\section*{Reaction order of galvanic gold plating on silicon in buffered fluoride}

\subsection*{Conventions and premises}

\begin{itemize}
\item Silicon at open circuit in a buffered fluoride solution with a dissolved Au(III) complex of number density $C$. Each deposited atom takes $z$ = 3 electrons, an assumed valence state of the complex.
\item All current densities are positive magnitudes and refer to the same area. A more positive potential $E$ speeds up oxidation.
\item Three currents flow: silicon oxidation $i_{\mathrm{Si}}$, gold reduction $i_{\mathrm{dep}}$ and proton reduction $i_{\mathrm{H}}$. The solution holds no peroxide and no dissolved oxygen. Back reactions are left out.
\item The buffer fixes the pH. The density $C$ at the surface equals that in the bulk and stays constant. Deposited gold leaves the rate laws unchanged.
\item $E=0$ is the open-circuit potential of the same solution without gold. There oxidation and proton reduction balance, so they share one prefactor $i_0$.
\end{itemize}

The rate laws, with $a,b,g,k,i_0>0$, are
\begin{equation}
i_{\mathrm{Si}}=i_0e^{aE},\qquad
i_{\mathrm{dep}}=kC\,e^{-bE},\qquad
i_{\mathrm{H}}=i_0e^{-gE}.
\label{rates}
\end{equation}

\subsection*{Wrong attempt}

\textbf{This derivation is wrong.} It sets the oxidation current equal to the gold current:
\begin{equation}
i_0e^{aE_w}=kC\,e^{-bE_w}\qquad\text{(wrong)}.
\label{wrongbalance}
\end{equation}
Taking logarithms gives
\begin{equation}
E_w=\frac{1}{a+b}\ln\frac{kC}{i_0},\qquad
\frac{dE_w}{d\ln C}=\frac{1}{a+b}\qquad\text{(wrong)},
\end{equation}
and insertion into the oxidation current gives
\begin{equation}
i_w=i_0\left(\frac{kC}{i_0}\right)^{a/(a+b)}\qquad\text{(wrong)}.
\label{wrongresult}
\end{equation}
Wrong conclusion: plating has the fractional order $a/(a+b)$ at every gold concentration.

\subsection*{Symptom}

Let $C\to0$. The attempt gives $E_w\to-\infty$, but the gold-free solution has $E=0$ by definition. The plating rate per dissolved complex, proportional to $i_w/C\propto C^{-b/(a+b)}$, diverges as well.

A second check puts $E_w$ into the current that was left out:
\begin{equation}
\frac{i_{\mathrm{H}}(E_w)}{i_{\mathrm{Si}}(E_w)}=e^{-(a+g)E_w}.
\label{symptom}
\end{equation}
For $kC<i_0$ one has $E_w<0$, and the omitted current exceeds the oxidation current it was meant to be small against.

\subsection*{Faulty line}

The fault is \eqref{wrongbalance}. Open circuit demands that the \emph{sum} of the reduction currents equal the oxidation current. Proton reduction is missing from the right-hand side. The algebra after that line is sound.

\subsection*{Mended derivation}

The full balance is
\begin{equation}
i_0e^{aE}=kC\,e^{-bE}+i_0e^{-gE}.
\label{balance}
\end{equation}
Left side minus right side rises strictly with $E$, from $-\infty$ to $+\infty$, so there is one root. Solved for $C$ instead of $E$, the balance gives the plating law in parametric form:
\begin{equation}
\frac{kC}{i_0}=e^{bE}\left(e^{aE}-e^{-gE}\right),\qquad
\frac{i_{\mathrm{dep}}}{i_0}=e^{aE}-e^{-gE},\qquad E>0.
\label{param}
\end{equation}

Let $f$ be the share of gold in the total reduction current. That total equals $i_{\mathrm{Si}}$, hence
\begin{equation}
f=\frac{i_{\mathrm{dep}}}{i_{\mathrm{Si}}}=1-e^{-(a+g)E}.
\end{equation}
Logarithmic derivatives of \eqref{param} are
\begin{equation}
\frac{d\ln i_{\mathrm{dep}}}{dE}=\frac{a+g(1-f)}{f},\qquad
\frac{d\ln C}{dE}=b+\frac{a+g(1-f)}{f}.
\end{equation}
The inverse of the second is the potential shift, and the quotient of the two is the reaction order $n$:
\begin{equation}
\boxed{\;\frac{dE}{d\ln C}=\frac{f}{a+bf+g(1-f)},\qquad
n=\frac{d\ln i_{\mathrm{dep}}}{d\ln C}=\frac{a+g(1-f)}{a+bf+g(1-f)}\;}
\label{order}
\end{equation}

Range of the order: write $1/n=1+bf/[a+g(1-f)]$. The fraction rises with $f$, from $0$ at $f=0$ to $b/a$ at $f=1$. Therefore
\begin{equation}
\frac{a}{a+b}<n<1\qquad(0<f<1).
\end{equation}
Plating is sublinear at every finite $C$, but its order is no constant.

\begin{itemize}
\item \emph{Trace gold}, $C\to0$: then $E\to0$ and $f\to0$. To first order \eqref{balance} reads $(a+g)E=kC/i_0$. The potential shift vanishes with $C$, and
\begin{equation}
i_{\mathrm{dep}}\to kC,\qquad n\to1.
\end{equation}
\item \emph{Gold-dominated}, $C\to\infty$: then $E\to\infty$ and $f\to1$. The order tends to $a/(a+b)$ and the potential slope to $1/(a+b)$. The wrong attempt took this limit for the general law.
\item \emph{Crossover}, $f=1/2$: here $E=\ln2/(a+g)$, and \eqref{param} gives
\begin{equation}
C_{1/2}=\frac{i_0}{k}\,2^{(b-g)/(a+g)}.
\label{crossover}
\end{equation}
\end{itemize}

Sign of the error: at $E_w$ the reduction currents exceed the oxidation current by $i_{\mathrm{H}}(E_w)$, so the root of \eqref{balance} lies above $E_w$. Gold reduction falls with $E$, so the attempt overstates plating at every $C$, by the factor
\begin{equation}
\frac{i_w}{i_{\mathrm{dep}}}=e^{b(E-E_w)}
=\left(\frac{i_0}{kC}\right)^{b/(a+b)}e^{bE}.
\label{factor}
\end{equation}

\subsection*{Size of the error}

Given: temperature $T$ = 298 K, gold density $C$ = 6 × 10¹³ cm$^{-3}$, dip time 60 s.

Assumed model parameters:
\begin{itemize}
\item $a=\alpha q/(k_{\mathrm B}T)$, $b=\beta q/(k_{\mathrm B}T)$, $g=\gamma q/(k_{\mathrm B}T)$, with elementary charge $q$, Boltzmann constant $k_{\mathrm B}$, and $\alpha$ = 0.6, $\beta$ = 0.4, $\gamma$ = 0.5;
\item gold-free corrosion current density $i_0$ = 0.01 A/m$^2$;
\item $k=zq\kappa$, with the rate constant $\kappa$ = 300 nm/s for gold reduction at $E=0$.
\end{itemize}

These give $kC/i_0$ = 8.65 × 10⁻⁴. The root of \eqref{balance} has the gold share $f$ = 8.64 × 10⁻⁴. The areal density of plated gold is $i_{\mathrm{dep}}t/(zq)$ after the dip time $t$.

\begin{center}
\begin{tabular}{lll}
Quantity & Wrong & Mended \\ \hline
Open-circuit potential (mV) & −181 & 0.0202 \\
$dE/d\ln C$ (mV) & 25.7 & 0.0202 \\
Reaction order & 0.600 & 0.99969 \\
Plating current density (A/m$^2$) & 1.45 × 10⁻⁴ & 8.65 × 10⁻⁶ \\
Plated gold (cm$^{-2}$) & 1.81 × 10¹² & 1.08 × 10¹¹ \\
Factor by which tenfold dilution lowers plating & 3.98 & 10.0 \\
\end{tabular}
\end{center}

\begin{itemize}
\item The attempt overstates the plated gold by a factor of 16.8.
\item At $E_w$ the omitted proton current is 2340 times the oxidation current. This is the symptom \eqref{symptom} in numbers.
\item The attempt also understates the factor by which tenfold dilution lowers plating, as the last row shows.
\item The crossover \eqref{crossover} lies at 6.51 × 10¹⁶ cm$^{-3}$, above the given gold density. The order there is 0.810.
\end{itemize}

These values belong to the model with the assumed parameters. Within it, the trace law $i_{\mathrm{dep}}=kC$ replaces the fractional power at the given gold density.

At which gold densities does the trace law hold, and where does the fractional power take over? The plot shows $i_{\mathrm{dep}}$ from the full balance \eqref{balance}, the wrong result $i_w$ and the trace law $kC$ against $C$, with $T$ = 298 K and the assumed model parameters held fixed. Well below $C_{1/2}$ the full result follows $kC$ and lies far under the wrong attempt; above the crossover it bends away from $kC$ and approaches the fractional power from below.

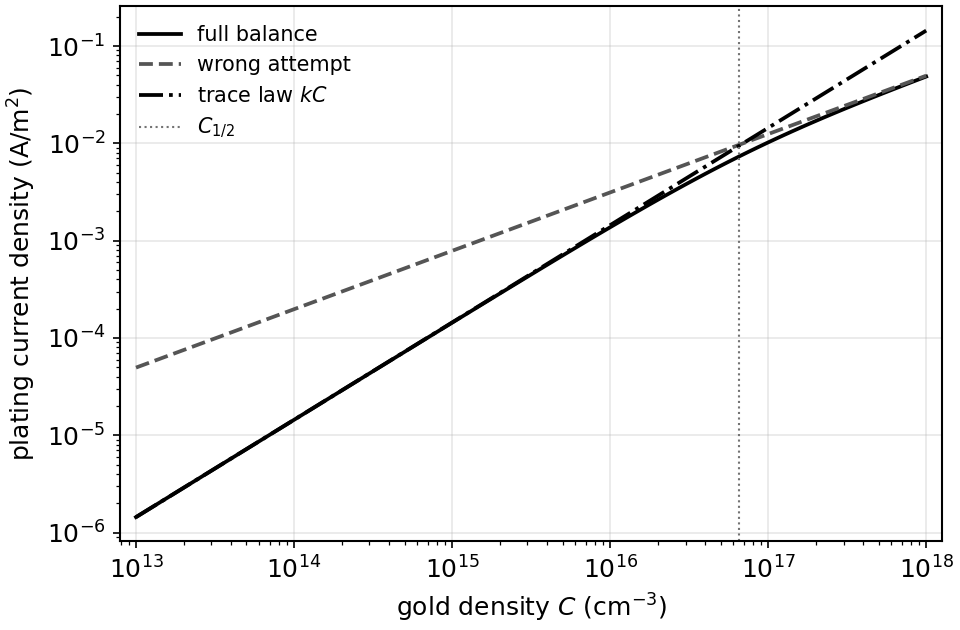

